\section*{Interference of intrinsic and extrinsic losses: response of a core line}

\textbf{Question.} A photon ionises a 2p core level in a model semiconductor. The hole stays at rest. The photoelectron leaves with velocity $\mathbf v$, and threshold means $v\to0$. Both couple to plasmons. Starting near threshold, how does the mean number $n$ of emitted plasmons respond if
\begin{itemize}
\item[(a)] the speed is halved,
\item[(b)] the speed is raised by one half,
\item[(c)] the plasmon energy is raised by one quarter,
\item[(d)] the plasmon cutoff wave number is raised by one quarter,
\item[(e)] the dielectric constant is lowered,
\item[(f)] the coupling of the electron is switched off?
\end{itemize}
Finally, (g): what happens to the interference when the speed of a fast electron is doubled?

\subsection*{Premises and amplitude}

SI units. The medium is homogeneous, with volume $V\to\infty$ and no surface. Hole and electron are opposite point charges, created at the origin at $t=0$. The electron follows the prescribed path $\mathbf r=\mathbf vt$, without recoil or deflection. The bosons start in their ground state and couple linearly:
\begin{equation}
H=\sum_{\mathbf q}\hbar\omega_q b_{\mathbf q}^\dagger b_{\mathbf q}
+\sum_{\mathbf q}\hbar g_q\left[s_{\mathbf q}(t)\,b_{\mathbf q}^\dagger+s_{\mathbf q}^*(t)\,b_{\mathbf q}\right],
\qquad
s_{\mathbf q}(t)=\theta(t)\,e^{-\eta t}\left(1-e^{-i\mathbf q\cdot\mathbf vt}\right).
\end{equation}
Here $g_q$ is real and $\theta$ is the step function. The factor $e^{-\eta t}$, with $\eta\to0^+$, removes the sources slowly, so their screening clouds are not counted as emitted bosons.

A linearly driven oscillator ends in a coherent state. Integrating $\dot b_{\mathbf q}=-i\omega_qb_{\mathbf q}-ig_qs_{\mathbf q}$ gives its amplitude:
\begin{equation}
c_{\mathbf q}=-ig_q\int_0^\infty e^{i\omega_qt}s_{\mathbf q}(t)\,dt
=g_q\left[\frac1{\omega_q+i\eta}-\frac1{\omega_q-\mathbf q\cdot\mathbf v+i\eta}\right].
\label{eq:amp}
\end{equation}
The first term is intrinsic (hole), the second extrinsic (electron). They cancel at $v=0$, where the two charges stay on top of each other. For $|\mathbf q\cdot\mathbf v|\ll\omega_q$,
\begin{equation}
|c_{\mathbf q}|^2\simeq g_q^2\,\frac{(\mathbf q\cdot\mathbf v)^2}{\omega_q^4}.
\label{eq:thr}
\end{equation}

Each mode has a Poisson distribution of quanta. The energy left in the bosons therefore has the characteristic function $e^{C(\tau)}$, with the cumulant
\begin{equation}
C(\tau)=\sum_{\mathbf q}|c_{\mathbf q}|^2\left(e^{-i\omega_q\tau}-1\right),
\qquad n=\sum_{\mathbf q}|c_{\mathbf q}|^2 .
\end{equation}
For a single frequency, the $k$th satellite has weight $e^{-n}n^k/k!$. At fixed $v$, the main line has weight $e^{-n}$, and $n$ is the ratio of the first satellite to the main line.

\subsection*{Plasmon model}

Take $\omega_q=\omega$ for $q<q_c$, no modes above $q_c$, and
\begin{equation}
g_q^2=\frac{fe^2\omega}{2\varepsilon_0\hbar Vq^2},\qquad f=1-\frac1\varepsilon .
\end{equation}
With this $f$, the induced static interaction $-2\hbar g_q^2/\omega$ reduces the Coulomb interaction $e^2/(\varepsilon_0Vq^2)$ by the dielectric constant $\varepsilon$. Define the intrinsic plasmon number (the sudden limit) and a reduced speed:
\begin{equation}
a=\sum_{\mathbf q}\frac{g_q^2}{\omega^2}=\frac{fe^2q_c}{4\pi^2\varepsilon_0\hbar\omega},
\qquad u=\frac{q_cv}{\omega}.
\label{eq:au}
\end{equation}
Put $y=qv/\omega$ and $\delta=\eta/\omega$. Let $\mu$ be the cosine of the angle between $\mathbf q$ and $\mathbf v$, and $\langle\cdots\rangle=\frac12\int_{-1}^1\cdots\,d\mu$. Then Eq.~\eqref{eq:amp} gives
\begin{equation}
n=\frac au\int_0^u dy\left\langle\left|\frac1{1+i\delta}-\frac1{1-y\mu+i\delta}\right|^2\right\rangle
=a+n_\times+n_{\rm ext},
\label{eq:n}
\end{equation}
where, as $\delta\to0$, the two squares give $a$ and $n_{\rm ext}$, and the cross term gives the interference $n_\times$.

For $u<1$ no denominator vanishes, so set $\delta=0$. The averages are $\langle(1-y\mu)^{-1}\rangle=y^{-1}\mathrm{artanh}\,y$ and $\langle(1-y\mu)^{-2}\rangle=(1-y^2)^{-1}$. Hence
\begin{equation}
n_\times=-\frac{2a}{u}\chi_2(u),\qquad
n_{\rm ext}=\frac au\,\mathrm{artanh}\,u,\qquad
\chi_2(u)=\int_0^u\frac{\mathrm{artanh}\,y}{y}\,dy=\sum_{k=0}^\infty\frac{u^{2k+1}}{(2k+1)^2}.
\end{equation}
The constant terms cancel in the sum, leaving
\begin{equation}
n=aF(u),\qquad
F(u)=1-\frac{2\chi_2(u)}u+\frac{\mathrm{artanh}\,u}u
=\sum_{k=1}^\infty\frac{2k-1}{(2k+1)^2}\,u^{2k}.
\label{eq:F}
\end{equation}

\textbf{Reference case.} Assume a plasmon energy $\hbar\omega$ of 16 eV, a cutoff $q_c$ of 10 nm$^{-1}$ and a dielectric constant of 12. All numbers below belong to this model. At a speed of 1.2 × 10⁶ m/s, $u$ is 0.494. The intrinsic part is 0.2626, the extrinsic part 0.2877 and the interference -0.5408. Their sum $n$ is 0.0095.

\subsection*{Prediction by reasoning}

The first term of Eq.~\eqref{eq:F} gives the threshold law
\begin{equation}
n\simeq\frac{au^2}{9}\propto\frac{f\,q_c^3\,v^2}{\omega^3}.
\label{eq:law}
\end{equation}
All coefficients of the series are positive, so $F(u)/u^2$ increases with $u$. Write $n'$ for the value after a change, with $u<1$ before and after. If the change raises $u$, then $n'/n$ lies above the estimate from Eq.~\eqref{eq:law}. If it lowers $u$, the ratio lies below.

\begin{itemize}
\item[(a)] The charges separate less during one plasmon period and cancel better. The loss falls, to less than $1/4$ of its value.
\item[(b)] The cancellation weakens. The loss rises by more than a factor $9/4$.
\item[(c)] The squared coupling grows as $\omega$, but Eq.~\eqref{eq:thr} divides it by $\omega^4$. The loss falls. Since $u$ falls too, $n'/n<(4/5)^3$.
\item[(d)] The added modes have shorter wavelengths and resolve the pair better. The sum of Eq.~\eqref{eq:thr} goes as $\int_0^{q_c}q^2\,dq$. The loss rises, with $n'/n>(5/4)^3$.
\item[(e)] Let the dielectric constant drop to an assumed value of 4. All three parts scale with $f$, and $u$ is unchanged. The loss falls, with $n'/n=f'/f$.
\item[(f)] Removing the electron term removes the cancellation, so $n'=a$. One source fewer gives more loss in the reference case. The ratio is $1/F(u)$, which lies below the estimate $9/u^2$.
\end{itemize}

\subsection*{Calculation}

Evaluate Eqs.~\eqref{eq:au} and \eqref{eq:F} for each change, with the other parameters fixed.

\begin{center}
\begin{tabular}{lcccc}
\hline
Change & $u$ & $n'/n$, estimated & $n'/n$, calculated & Main-line weight\\
\hline
none & 0.494 & 1 & 1 & 0.991\\
(a) $v\to v/2$ & 0.247 & 0.250 & 0.201 & 0.998\\
(b) $v\to3v/2$ & 0.740 & 2.25 & 3.57 & 0.967\\
(c) $\omega\to5\omega/4$ & 0.395 & 0.512 & 0.459 & 0.996\\
(d) $q_c\to5q_c/4$ & 0.617 & 1.95 & 2.36 & 0.978\\
(e) lower $\varepsilon$ & 0.494 & 0.818 & 0.818 & 0.992\\
(f) hole alone & -- & 36.9 & 27.7 & 0.769\\
\hline
\end{tabular}
\end{center}

Each sign and each bound comes out as predicted. Among (a) to (e), the threshold law is furthest off in (b), where $u$ is largest.

At small $u$ the interference almost cancels the intrinsic and extrinsic parts, and the small remainder $n$ follows the threshold law; as $u$ approaches 1, $n$ rises ever further above that law. The figure shows this on logarithmic axes, with $n_\times$ reversed in sign and the speed varied at fixed $\hbar\omega$ = 16 eV, $q_c$ = 10 nm$^{-1}$ and $\varepsilon$ = 12. The vertical lines mark the reference case and the changes (a) and (b).

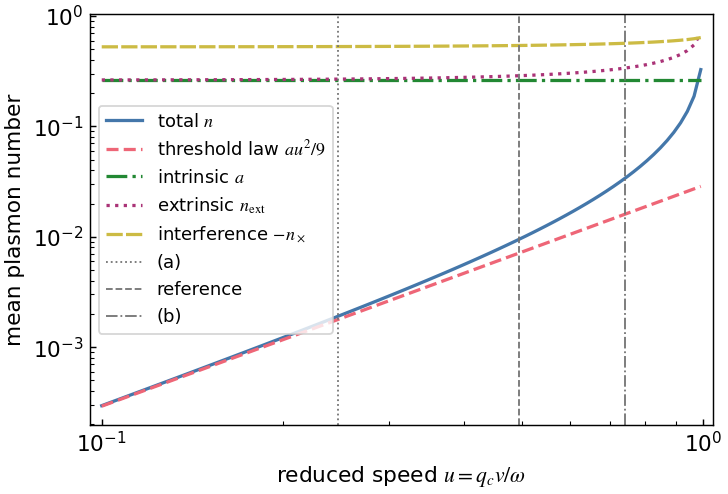

\subsection*{Change (g): a fast electron}

For $u>1$, some modes satisfy $\omega=\mathbf q\cdot\mathbf v$ and are driven resonantly. In the cross term of Eq.~\eqref{eq:n} the angular average becomes a principal value, $(2y)^{-1}\ln|(1+y)/(1-y)|$. Substitute $y\to1/y$ on $y>1$ and use $\chi_2(1)=\pi^2/8$:
\begin{equation}
n_\times=-\frac au\left[\frac{\pi^2}2-2\chi_2(1/u)\right]
\simeq-\frac{fe^2}{8\varepsilon_0\hbar v}\qquad(\text{last form for }u\gg1).
\label{eq:cross}
\end{equation}
The leading term contains neither $q_c$ nor $\omega$. For the extrinsic square, as $\delta\to0$,
\begin{equation}
\left\langle\frac1{(1-y\mu)^2+\delta^2}\right\rangle
=\frac{\arctan\frac{y-1}\delta+\arctan\frac{y+1}\delta}{2y\delta}
\simeq\frac{\pi\,\theta(y-1)}{2y\delta}+\mathrm P\frac1{1-y^2},
\end{equation}
with P the principal value. Define the effective path $L=v\int_0^\infty e^{-2\eta t}dt=v/(2\eta)$, so that small $\delta$ means $\omega L/v\gg1$. Integration over $y$ gives
\begin{equation}
n_{\rm ext}=\frac L\ell+\frac au\,\mathrm{artanh}\frac1u,
\qquad
\frac1\ell=\frac{fe^2\omega}{4\pi\varepsilon_0\hbar v^2}\,\ln u .
\label{eq:ext}
\end{equation}
The length $\ell$ is the mean path per emitted plasmon.

\textbf{Prediction.} At large $u$, doubling $v$ weakens the interference by a factor near $1/2$. The bracket in Eq.~\eqref{eq:cross} grows with $u$, so the factor lies above $1/2$. The path $\ell$ lengthens, but less than fourfold because of the logarithm.

\textbf{Calculation.} Start at 1.2 × 10⁷ m/s, where $u$ is 4.94, and double the speed. The interference goes from −0.241 to −0.126, a factor of 0.523. The path $\ell$ goes from 1.85 nm to 5.16 nm, a factor of 2.79. The part of the loss that is independent of the path, $n-L/\ell$, rises from 0.124 to 0.531 times $a$.

By Eqs.~\eqref{eq:cross} and \eqref{eq:ext}, this part differs from $a$ by terms that decay as $1/v$ or faster. For $u\gg1$ and $\omega L/v\gg1$, what remains is the sudden limit plus the extrinsic loss along the path:
\begin{equation}
n\simeq a+\frac L\ell .
\end{equation}